A barrier film that keeps mobile ions away from a circuit is usually judged by its lifetime. But lifetime depends on a number that belongs to the circuit: the critical dose $Q_c$, the ions per unit area that it tolerates before failing. That number decides which improvement is worth paying for.

Take a model case: singly charged ions driven through a 78 nm dielectric at 100 °C by a fixed 0.31 V. Three remedies are on offer: triple the thickness, cool to 82 °C, or cut the ion concentration at the source, $C_0$, tenfold.

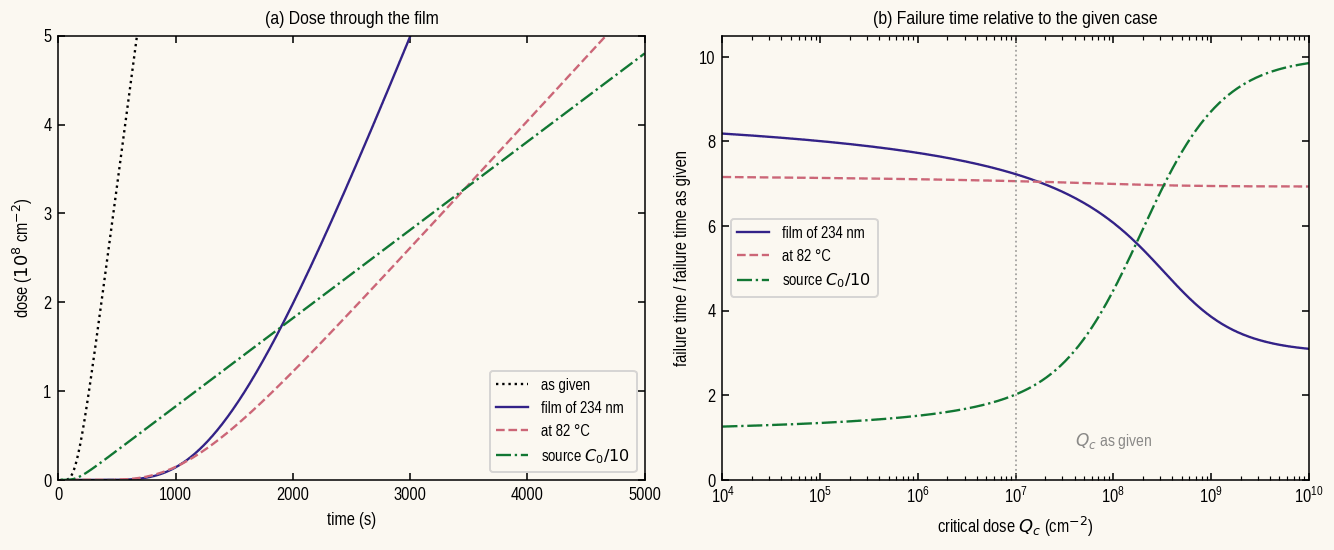

In panel (b), the highest curve marks the best remedy at each $Q_c$, and the title passes from one to the next twice. A sensitive circuit fails on the first arrivals, so what counts is the delay before ions emerge. Diffusion and drift across the film both slow by the square of the thickness at fixed voltage, while a weaker source barely postpones the first ions. A tolerant circuit fails long after steady flow has set in. Then the flux counts: dilution cuts it tenfold, tripled thickness only threefold. Cooling slows all motion, so it stretches delay and steady flow by nearly the same factor, about 7, and its curve stays almost flat.

The second handover can be predicted from panel (a). Once flow is steady, the original film fails at about $L + Q_c/J$, where $L \approx 170$ s is its time lag and $J$ its steady flux. The straight part of the green line rises by about $1\times10^{5}$ cm⁻² each second; undo the dilution and $J \approx 1\times10^{6}$ cm⁻² s⁻¹. Cooling and dilution tie when

$$7\left(L + \frac{Q_c}{J}\right) = L + \frac{10\,Q_c}{J},$$

so $Q_c = 2JL \approx 3.4\times10^{8}$ cm⁻². Check that against the pink–green crossing in (b).

The first handover lies closer to the dotted line, the tolerance assumed for this circuit. Read how far apart the top two curves are there: with so small a margin, cost can choose between them.

Cost: the calculation behind this needed 0.21 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
